# When does a boron nitride triangle become a hexagon?

**Student:** A hexagonal boron nitride domain on copper has six possible straight sides. Why should they split into two families?

**Lecturer:** Take the sheet as a flat honeycomb in which boron and nitrogen alternate, with zigzag sides. The three bonds of a boron atom point in three directions 120° apart, and those of a nitrogen atom point in the three opposite directions. An outermost atom on a zigzag side lacks the bond that would point straight outward. So the outward normal is a boron bond direction on a boron-terminated side and a nitrogen bond direction on a nitrogen-terminated side. As the normal turns in steps of 60°, the termination alternates.

I call one termination family 1 and the other family 2, without saying which is boron. Their outward speeds, measured along the normals, are $v_1$ and $v_2$, both positive and constant. I assume that the copper surface treats the three sides of one family alike.

**Student:** And the claim?

**Lecturer:** The domain keeps growing, but its shape settles. For

$$\frac12<\frac{v_1}{v_2}<2$$

it is a hexagon with alternating side lengths in the ratio

$$\frac{L_1}{L_2}=\frac{2v_2-v_1}{2v_1-v_2}.$$

Outside that window it is a triangle bounded by the slower family.

**Student:** That looks backwards. If $v_1$ is larger, your formula makes $L_1$ smaller. Faster sides should be bigger.

**Lecturer:** A speed along the normal says how far a side moves out, not how long it gets. Let us derive the lengths.

## First route: six moving lines

**Lecturer:** Let growth start at a point, the origin, at time $t=0$. Let $\mathbf n_k$ be the unit normal at angle $60^\circ k$, with $k=0,\dots,5$. Even $k$ belongs to family 1 and odd $k$ to family 2. The domain at time $t$ is the set of points that satisfy all six limits

$$\mathbf n_k\cdot\mathbf x\le v_1t\ \ (k\text{ even}),\qquad \mathbf n_k\cdot\mathbf x\le v_2t\ \ (k\text{ odd}).$$

**Student:** Six limits do not guarantee six sides.

**Lecturer:** Right, and that is where the criterion comes from. Two unit vectors at $+60^\circ$ and $-60^\circ$ add up to the unit vector between them:

$$\mathbf n_0=\mathbf n_1+\mathbf n_5 .$$

Any point that obeys the two neighbouring limits of family 2 therefore obeys

$$\mathbf n_0\cdot\mathbf x=\mathbf n_1\cdot\mathbf x+\mathbf n_5\cdot\mathbf x\le 2v_2t .$$

If $v_1\ge 2v_2$, the limit $\mathbf n_0\cdot\mathbf x\le v_1t$ follows from the other two and removes nothing. The same holds for $\mathbf n_2$ and $\mathbf n_4$. Three limits of family 2 remain, with normals 120° apart, and they enclose an equilateral triangle.

**Student:** So the 2 is the distance of a triangle's corner from its centre, divided by the distance of its side.

**Lecturer:** Yes. The corner runs ahead at speed $2v_2$. A family-1 line slower than that cuts the corner off.

Now the length of the cut. Put the $x$ axis along $\mathbf n_0$. A point on the family-1 line is $(v_1t,\,y)$, and the two neighbours demand

$$\frac{v_1t}{2}\pm\frac{\sqrt3}{2}\,y\le v_2t
\quad\Longrightarrow\quad
|y|\le\frac{(2v_2-v_1)t}{\sqrt3}.$$

The allowed segment has length

$$L_1=\frac{2(2v_2-v_1)\,t}{\sqrt3}.$$

**Student:** You used three lines. The other three might shorten that segment.

**Lecturer:** Check them. The opposite line, $k=3$, demands $-v_1t\le v_2t$, which is true. Lines $k=2$ and $k=4$ demand

$$-\frac{v_1t}{2}\pm\frac{\sqrt3}{2}\,y\le v_1t
\quad\Longrightarrow\quad |y|\le\sqrt3\,v_1t .$$

The segment fits inside this range if $2v_2-v_1\le3v_1$, that is, if $v_2\le2v_1$. This holds inside the window.

A rotation by 60° exchanges the families, so exchanging the labels gives

$$L_2=\frac{2(2v_1-v_2)\,t}{\sqrt3}.$$

Both lengths are positive exactly when $1/2<v_1/v_2<2$. Both are proportional to $t$, so their ratio is constant. For $v_1\le v_2/2$, the exchanged argument leaves a triangle of family 1.

Compare family 1's share of the settled perimeter, $L_1/(L_1+L_2)$, with family 2's, $L_2/(L_1+L_2)$, as the speed ratio $v_1/v_2$ varies. Between the two marked ratios both families have a share, and the domain is a hexagon. At each mark one share reaches zero and stays there, which leaves a triangle of the other family.

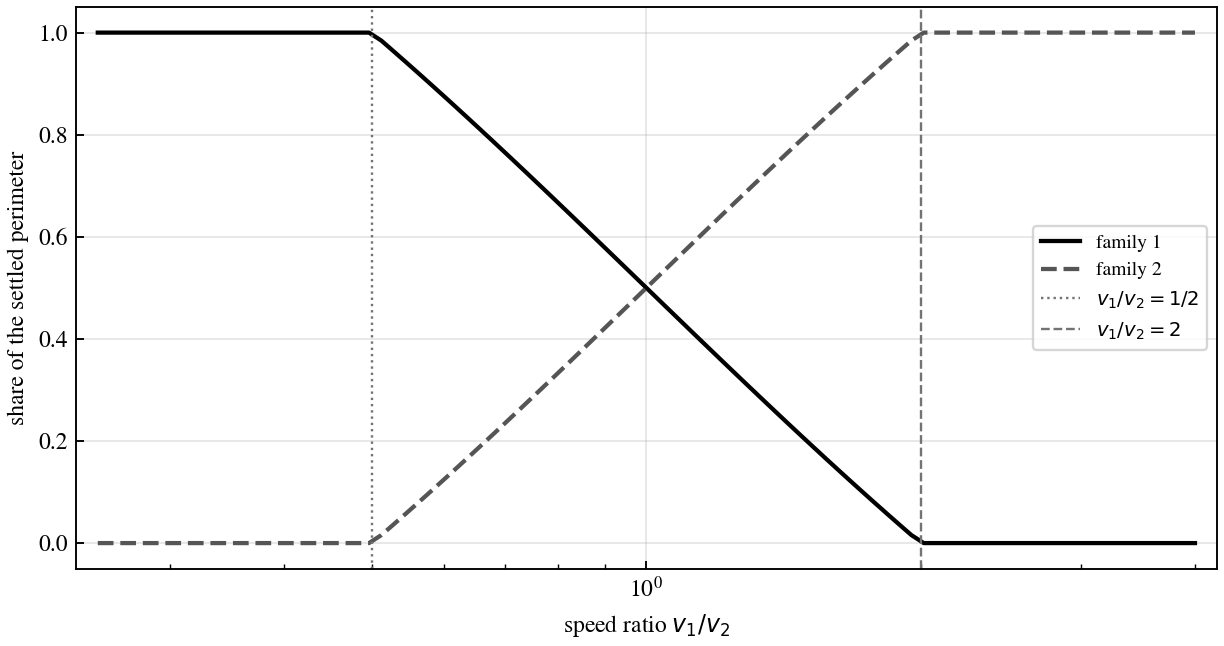

**Student:** And my objection about the faster side?

**Lecturer:** Subtract the two lengths:

$$L_2-L_1=2\sqrt3\,(v_1-v_2)\,t .$$

If family 1 is faster, its sides are shorter. Here are some values:

| $v_1/v_2$ | $L_1/L_2$ |
|---|---|
| 3/4 | 2.5 |
| 1 | 1.0 |
| 5/4 | 0.50 |
| 3/2 | 0.25 |
| 7/4 | 0.10 |

For a model domain, assume $v_1=$ 30 nm/s and $v_2=$ 20 nm/s. After 600 s the sides are $L_1=$ 6.93 µm and $L_2=$ 27.7 µm.

## Second route: counting rows of rings

**Student:** You started every line from one point. A real seed has a size, and a crystal grows by atoms, not by lines. I want a derivation without the common origin.

**Lecturer:** Then let us count. Build the domain from closed six-atom rings. Their centres form a triangular lattice with spacing $s$. Let each side of family 1 contain $p+1$ rings and each side of family 2 contain $q+1$ rings. Measured between the centres of the corner rings, the sides are $ps$ and $qs$ long.

Lay one new row on a family-1 side. Each new ring sits in the hollow between two rings of the old row. A row of $p+1$ rings has $p$ hollows, so the new side has $p$ rings: it is one spacing shorter. The end rings of the new row extend the two adjacent sides by one ring each.

Do this on all three sides of family 1. Each family-2 side has two family-1 neighbours, so

$$\text{family 1 advances:}\qquad (p,q)\to(p-1,\;q+2).$$

By the same argument,

$$\text{family 2 advances:}\qquad (p,q)\to(p+2,\;q-1).$$

**Student:** Can you prove that no ring was lost or counted twice?

**Lecturer:** Count the whole domain. Extend the family-2 sides until they meet in a triangle with $q+2p+1$ rings per side. The hexagon is this triangle without three corner triangles, each with $p$ rings per side:

$$N(p,q)=\frac{(q+2p+1)(q+2p+2)}{2}-\frac{3p(p+1)}{2}.$$

Substitution gives

$$N(p-1,q+2)-N(p,q)=3p,\qquad N(p+2,q-1)-N(p,q)=3q .$$

These are three new rows of $p$ rings and three new rows of $q$ rings, as required.

**Student:** You have counted rows, but the claim is about speeds.

**Lecturer:** Let family $i$ attempt a new row at equal intervals $1/r_i$. Adjacent rows are $\sqrt3\,s/2$ apart, so the speed and the rate are related by

$$v_i=\frac{\sqrt3}{2}\,s\,r_i,\qquad \frac{v_1}{v_2}=\frac{r_1}{r_2}.$$

By time $t$ family $i$ has made $n_i=r_it-\delta_i$ attempts, with $0\le\delta_i<1$. As long as every attempt succeeds,

$$p=p_0-n_1+2n_2,\qquad q=q_0-n_2+2n_1 .$$

Inserting the attempts gives

$$p=p_0+(2r_2-r_1)t+\delta_1-2\delta_2,\qquad
q=q_0+(2r_1-r_2)t+\delta_2-2\delta_1 .$$

Inside the window both coefficients of $t$ are positive. The $\delta$ terms lower $p$ or $q$ by at most 2. A seed with $p_0,q_0\ge3$ therefore keeps all six sides, and every attempt finds a hollow to fill.

At long times the seed and the $\delta$ terms stay bounded while the rest grows, so

$$\frac{p}{q}\to\frac{2r_2-r_1}{2r_1-r_2}=\frac{2v_2-v_1}{2v_1-v_2}.$$

That is the first route's ratio, obtained without a common origin.

**Student:** Now take $r_1>2r_2$. Your formula makes $p$ negative. A side cannot have a negative number of rings.

**Lecturer:** It stops before that. At $p=0$ the fast side is a single ring. It has no hollow, so an attempt by family 1 does nothing. The domain is then a triangle of family 2, and the fast family has to wait for the slow one.

When the slow family adds its next row, each corner ring gets a neighbour on either side, which makes a fast side of three rings. Two fast rows use it up:

$$(0,q)\to(2,q-1)\to(1,q+1)\to(0,q+3).$$

**Student:** So one slow row makes room for two fast rows, and the 2 comes from there.

**Lecturer:** Exactly. With $r_1\ge2r_2$, the fast family makes at least two attempts between successive slow rows. Once the triangle has formed, it is restored before each slow row. Its fast sides never exceed $p=2$, while $q$ gains 3 per cycle. On the scale of the domain the corners are sharp.

For $r_1>2r_2$ the coefficient of $t$ in $p$ is negative, so any finite seed reaches $p=0$. If $r_1=2r_2$ and $p_0\ge3$, then $p$ stays within two of $p_0$ while $q$ grows, and $p/q$ still tends to zero. Exchanging the families gives the other triangle, for $r_1\le r_2/2$.

**Student:** Suppose the seed is already a large family-2 triangle, but $v_1/v_2=3/2$. There is no fast side to start from. Does it stay a triangle?

**Lecturer:** No. The first slow row creates fast sides at the corners. Some early attempts by family 1 may find $p=0$ and be skipped, but a skipped attempt removes nothing from $p$. Hence

$$p\ge p_0-n_1+2n_2 ,$$

and the right-hand side grows without bound when $r_1<2r_2$. After a finite time no attempt is skipped, and both sides grow at the rates found above.

## Do the routes agree on area?

**Student:** A ratio could agree by luck. Compare something else.

**Lecturer:** Compare the area inside the window. In the first route, join the origin to the six corners. This gives three triangles with base $L_1$ and height $v_1t$, and three with base $L_2$ and height $v_2t$:

$$A=\frac{3t}{2}\,(v_1L_1+v_2L_2)=\sqrt3\,\left(4v_1v_2-v_1^2-v_2^2\right)t^2 .$$

In the second route each ring occupies an area $\sqrt3\,s^2/2$. The quadratic terms of $N$ are $(p^2+4pq+q^2)/2$, so the leading area at long times is

$$A=\frac{\sqrt3}{4}\left(L_1^2+4L_1L_2+L_2^2\right),\qquad L_1=ps,\quad L_2=qs .$$

Insert $L_1=2(2v_2-v_1)t/\sqrt3$ and $L_2=2(2v_1-v_2)t/\sqrt3$. The bracket becomes $4t^2(4v_1v_2-v_1^2-v_2^2)$, and the two areas are equal.

## Reading speeds from a shape

**Student:** Can I turn this around and get the speed ratio from one image?

**Lecturer:** Write $\rho=L_1/L_2$ and $x=v_1/v_2$. From $\rho(2x-1)=2-x$ we get

$$x=\frac{2+\rho}{1+2\rho},\qquad \frac{dx}{d\rho}=-\frac{3}{(1+2\rho)^2}.$$

The slope is negative, so each positive $\rho$ belongs to one speed ratio. A made-up reading $\rho=$ 0.4 gives $v_1/v_2=$ 1.33.

**Student:** And if the image shows a triangle?

**Lecturer:** Then $\rho=0$, and every ratio $v_1/v_2\ge2$ gives that same settled shape. The triangle sets a lower bound on the ratio, not its value.

**Student:** What about the seed? You dropped it at long times, but my image is taken at a finite time.

**Lecturer:** Keep it. For sides much longer than $s$, the row count becomes

$$L_1(t)=L_1(0)+\frac{2(2v_2-v_1)t}{\sqrt3},\qquad
L_2(t)=L_2(0)+\frac{2(2v_1-v_2)t}{\sqrt3}.$$

Take a regular seed with sides of 2 µm and the model speeds used before. After 600 s the side ratio is 0.300, whereas the settled value is 0.250. The inversion formula then returns $v_1/v_2=$ 1.44 instead of 1.50. The regular seed has pulled the answer towards 1.

**Student:** So one image misleads me.

**Lecturer:** Take two images and use the increases in length. The seed lengths cancel:

$$\frac{\Delta L_1}{\Delta L_2}=\frac{2v_2-v_1}{2v_1-v_2}.$$

Put this quotient in place of $\rho$. It holds as long as all six sides are present in both images.

**Student:** How long does a fast side survive outside the window?

**Lecturer:** Set $L_1(t)=0$ for $v_1>2v_2$:

$$t_0=\frac{\sqrt3\,L_1(0)}{2(v_1-2v_2)} .$$

Keep the same seed and $v_2$, but assume $v_1=$ 50 nm/s. The fast sides vanish after 173 s. An image taken earlier shows a hexagon although the speed ratio belongs to a triangle. Two images expose this, because $L_1$ decreases between them.

## What each route assumes

**Student:** Then what have I accepted in each derivation?

**Lecturer:** Both need two alternating families of straight sides, constant speeds, equal treatment of the three sides in a family, and no contact with another domain.

- **The moving lines** also need a common starting point and a domain that fills all the space its six limits allow. They need no lattice. They give the settled shape at every $t>0$.
- **The row count** also needs a lattice of rings, complete rows at equal intervals whatever their length, and a seed with threefold symmetry. It needs no common starting point. It gives the settled shape as a long-time limit, and also the path towards it.

**Student:** And the factor 2 has a separate reason in each.

**Lecturer:** In the first, a triangle's corner moves outward at twice the speed of its sides. In the second, each slow row makes room for two fast ones.